\section*{Which way does the depth profile move?}

I take a model implant of In at 100 keV into amorphous Si, with the beam tilted by 30$^\circ$ from the surface normal. At this energy I assume a projected range $R_p=50$ nm, a straggling along the beam $\Delta R_p=12$ nm and a one-axis lateral straggling $\Delta Y=9$ nm. All depths below are therefore results of the model.

\textbf{Question.} How do the mean depth $\bar z$ and the depth straggling $\sigma_z$ respond to each of these changes, made separately from the same starting point?
\begin{itemize}
\item[(a)] The tilt rises to 45$^\circ$.
\item[(b)] The lateral straggling alone rises to an assumed 11 nm.
\item[(c)] The energy rises to 150 keV.
\item[(d)] The tilt rises to 45$^\circ$, and the energy is readjusted so that $\bar z$ stays where it was.
\end{itemize}
For (c) and (d) I assume that $R_p$, $\Delta R_p$ and $\Delta Y$ all vary as $E^p$ with the same exponent, $p=0.7$ (assumed).

\section*{The relation I need}

The target is homogeneous and isotropic, and I neglect surface losses: every ion gets the stopping point it would have in an infinite medium. Let $u$ be the coordinate of that point along the beam, measured from the point of entry. Let $v$ be the transverse coordinate in the plane of incidence, and $w$ the transverse coordinate perpendicular to that plane. I choose the sign of $v$ so that positive $v$ points into the target. With $\alpha$ the tilt from the normal, $0\le\alpha<90^\circ$, the depth is
\begin{equation}
z=u\cos\alpha+v\sin\alpha .
\end{equation}
The coordinate $w$ runs parallel to the surface and drops out.

Isotropy makes the cloud of stopping points symmetric under rotation about the beam. A half-turn sends $(u,v,w)$ to $(u,-v,-w)$, so $\langle v\rangle=0$ and $\langle uv\rangle=0$. The covariance of $u$ and $v$ therefore vanishes. With $\langle u\rangle=R_p$, $\mathrm{var}(u)=\Delta R_p^2$ and $\langle v^2\rangle=\Delta Y^2$ I get
\begin{equation}
\bar z=R_p\cos\alpha,\qquad
\sigma_z^2=\Delta R_p^2\cos^2\alpha+\Delta Y^2\sin^2\alpha .
\end{equation}
The derivation uses first and second moments only, so the cloud need not be Gaussian.

\section*{Reasoning first}

\textbf{(a) More tilt.} The same range is projected on a normal that lies further from the beam, so $\bar z$ falls, by the factor $\cos 45^\circ/\cos 30^\circ=\sqrt{2/3}$.

For the width I read $\sigma_z^2$ as a weighted mean of $\Delta R_p^2$ and $\Delta Y^2$, since the weights $\cos^2\alpha$ and $\sin^2\alpha$ add up to 1. The weight of $\Delta Y^2$ goes from $1/4$ to $1/2$. Here $\Delta Y$ is the smaller of the two stragglings, so the profile narrows, and the variance loses a quarter of the gap $\Delta R_p^2-\Delta Y^2$.

\textbf{(b) More lateral straggling.} The mean does not contain $\Delta Y$ and stays put. The variance gains a quarter of the increase in $\Delta Y^2$. The beam-direction term is unchanged, so $\sigma_z$ grows by a smaller fraction than $\Delta Y$ does.

\textbf{(c) More energy.} All three lengths stretch by one common factor. Both $\bar z$ and $\sigma_z$ grow by that factor, and their ratio stays the same.

\textbf{(d) More tilt at fixed mean depth.} Two effects compete. The tilt narrows the profile, as in (a), but the energy needed to restore the mean stretches every length, as in (c). The ratio
\begin{equation}
\frac{\sigma_z}{\bar z}=\frac{\sqrt{\Delta R_p^2+\Delta Y^2\tan^2\alpha}}{R_p}
\end{equation}
settles the contest. A common stretching cancels in it, and $\tan^2\alpha$ grows with tilt. The ratio rises while $\bar z$ is held, so the profile broadens: the sign is opposite to that in (a).

For the size, I multiply the ratio by the fixed mean $R_p\cos\alpha_0$, where $\alpha_0$ is the old tilt and $\alpha_1$ the new one:
\begin{equation}
\sigma_{z,\mathrm d}^2=\cos^2\alpha_0\left(\Delta R_p^2+\Delta Y^2\tan^2\alpha_1\right).
\end{equation}
The stragglings here are those at the original energy. Since $\tan^2\alpha$ goes from $1/3$ to 1 and $\cos^2\alpha_0=3/4$, the variance gains $\tfrac34\cdot\tfrac23\,\Delta Y^2=\tfrac12\Delta Y^2$. The straggling along the beam has dropped out of the gain.

As the tilt increases, the profile narrows at fixed energy but broadens at fixed mean depth, and the two curves cross at the starting tilt of 30$^\circ$. Plotted is $\sigma_z$ against $\alpha$, with the energy either kept at 100 keV or readjusted to hold $\bar z$ at 43.3 nm. Both curves start from the same model values at 100 keV, $R_p=50$ nm, $\Delta R_p=12$ nm and $\Delta Y=9$ nm.

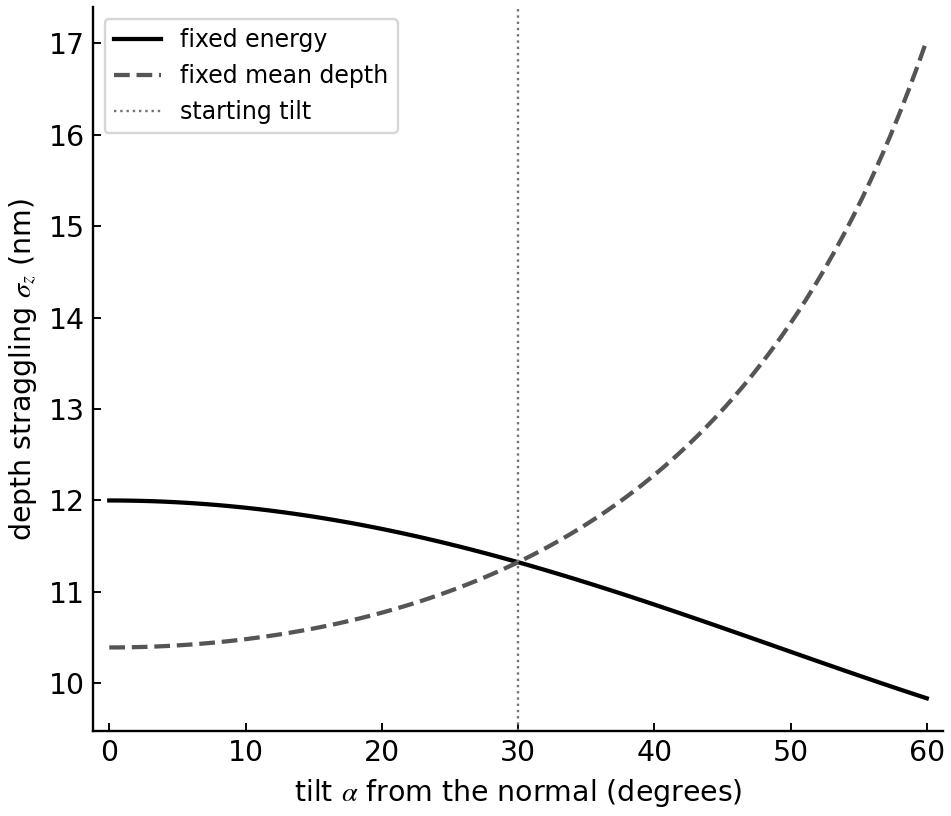

\section*{Now the numbers}

The starting point has $\bar z=43.3$ nm and $\sigma_z=11.3$ nm, hence a variance of 128 nm$^2$.

\textbf{(a)} The variance falls by
\begin{equation}
\tfrac14\left(\Delta R_p^2-\Delta Y^2\right)=15.8\ \mathrm{nm}^2 .
\end{equation}
The width drops to 10.6 nm, a fall of 6.34\%. The mean falls by 18.4\%.

\textbf{(b)} The variance rises by 10 nm$^2$, and the width goes to 11.8 nm. A rise of 22.2\% in $\Delta Y$ thus becomes a rise of 3.83\% in $\sigma_z$.

\textbf{(c)} The common factor is
\begin{equation}
\left(\frac{E_1}{E_0}\right)^{p}=1.328,
\end{equation}
with $E_0$ the old energy and $E_1$ the new one. Mean and width both rise by 32.8\%.

\textbf{(d)} Holding $R_p\cos\alpha$ fixed requires the energy
\begin{equation}
E_{\mathrm d}=E_0\left(\frac{\cos\alpha_0}{\cos\alpha_1}\right)^{1/p}=134\ \mathrm{keV}.
\end{equation}
The variance rises by $\Delta Y^2/2=40.5$ nm$^2$, so $\sigma_z$ grows by 14.7\%.

I collect the outcomes:

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $\bar z$ (nm) & $\sigma_z$ (nm) & $\sigma_z/\bar z$ \\
\hline
Start & 43.3 & 11.3 & 0.262 \\
(a) tilt & 35.4 & 10.6 & 0.300 \\
(b) lateral straggling & 43.3 & 11.8 & 0.272 \\
(c) energy & 57.5 & 15.0 & 0.262 \\
(d) tilt, mean held & 43.3 & 13.0 & 0.300 \\
\hline
\end{tabular}
\end{center}

\section*{A small tilt error}

For a small change of tilt at fixed energy I differentiate, with $\alpha$ in radians:
\begin{equation}
\frac{d\bar z}{d\alpha}=-R_p\sin\alpha,\qquad
\frac{d\sigma_z}{d\alpha}=\frac{(\Delta Y^2-\Delta R_p^2)\sin 2\alpha}{2\sigma_z}.
\end{equation}
At the starting tilt, one degree more lowers the mean by 0.436 nm and the width by 0.0420 nm, to first order. The mean is the more sensitive of the two in absolute terms.

\section*{What fixes the signs}

The sign of the width change in (a) rests on $\Delta Y<\Delta R_p$. With equal stragglings the width would not respond to tilt at all, and with $\Delta Y>\Delta R_p$ it would grow. The sign in (d) needs no such ordering: for any $\Delta Y>0$ and a common energy scaling of the three lengths, more tilt at fixed mean depth gives a broader profile.